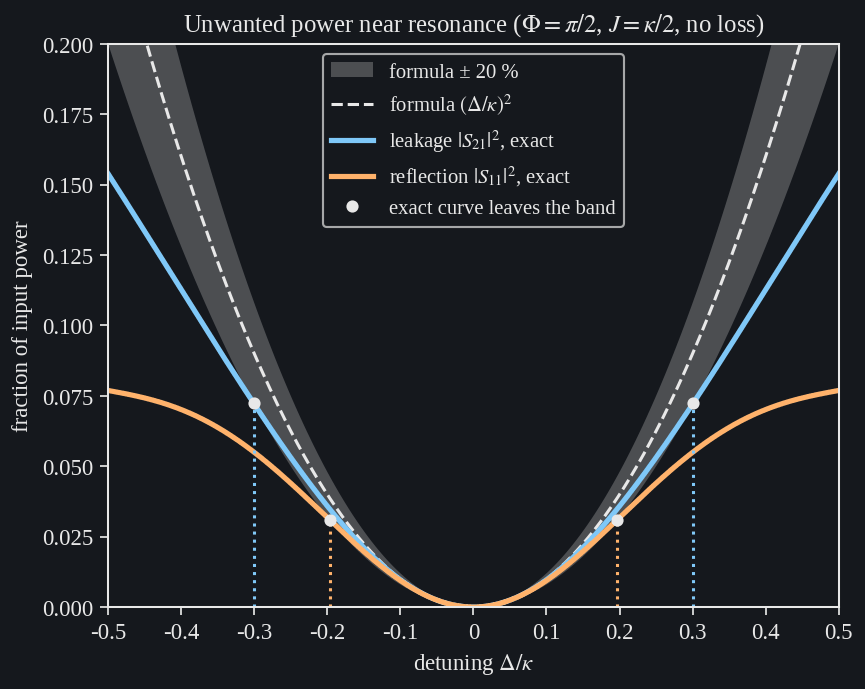

Three identical resonators joined in a ring, each with its own port, can act as a circulator: power entering port 1 leaves at port 3. Let $\kappa$ be the rate at which a resonator loses energy through its port, $J$ the hopping rate between neighbours and $\Phi$ the phase collected around the loop. In a lossless coupled-mode model with $\Phi=\pi/2$ and $J=\kappa/2$, circulation is perfect on resonance. At a detuning $\Delta$ from resonance, some power is reflected at port 1 and some leaks into port 2.

Both unwanted amplitudes pass through zero at $\Delta=0$ and at first grow in proportion to $\Delta$. The powers therefore start as squares, and here they share the same coefficient:

$$|S_{11}|^2\approx|S_{21}|^2\approx\left(\frac{\Delta}{\kappa}\right)^2 .$$

How far can this be trusted? Suppose an error of 20% is acceptable. The formula then serves as long as the exact curve stays inside the grey band. The orange curve leaves first, so for both powers together the range is

$$|\Delta|\lesssim0.2\,\kappa .$$

If only leakage matters, the blue dotted lines set the limit, about half as far out again.

Notice through which edge the curves leave. Both drop out at the bottom, so the formula overestimates the unwanted power, and over the detunings drawn it remains a safe upper bound even where it is no longer accurate.

Try it on a design. If reflection must stay below 1%, the formula allows $|\Delta|=\sqrt{0.01}\,\kappa=0.1\,\kappa$, well within its range. If 5% is acceptable, it allows $\sqrt{0.05}\,\kappa\approx0.22\,\kappa$, just outside. Now find where the orange curve itself reaches 0.05: the true allowance is about a quarter wider. The simple formula would have kept the design safe, at the price of some usable bandwidth.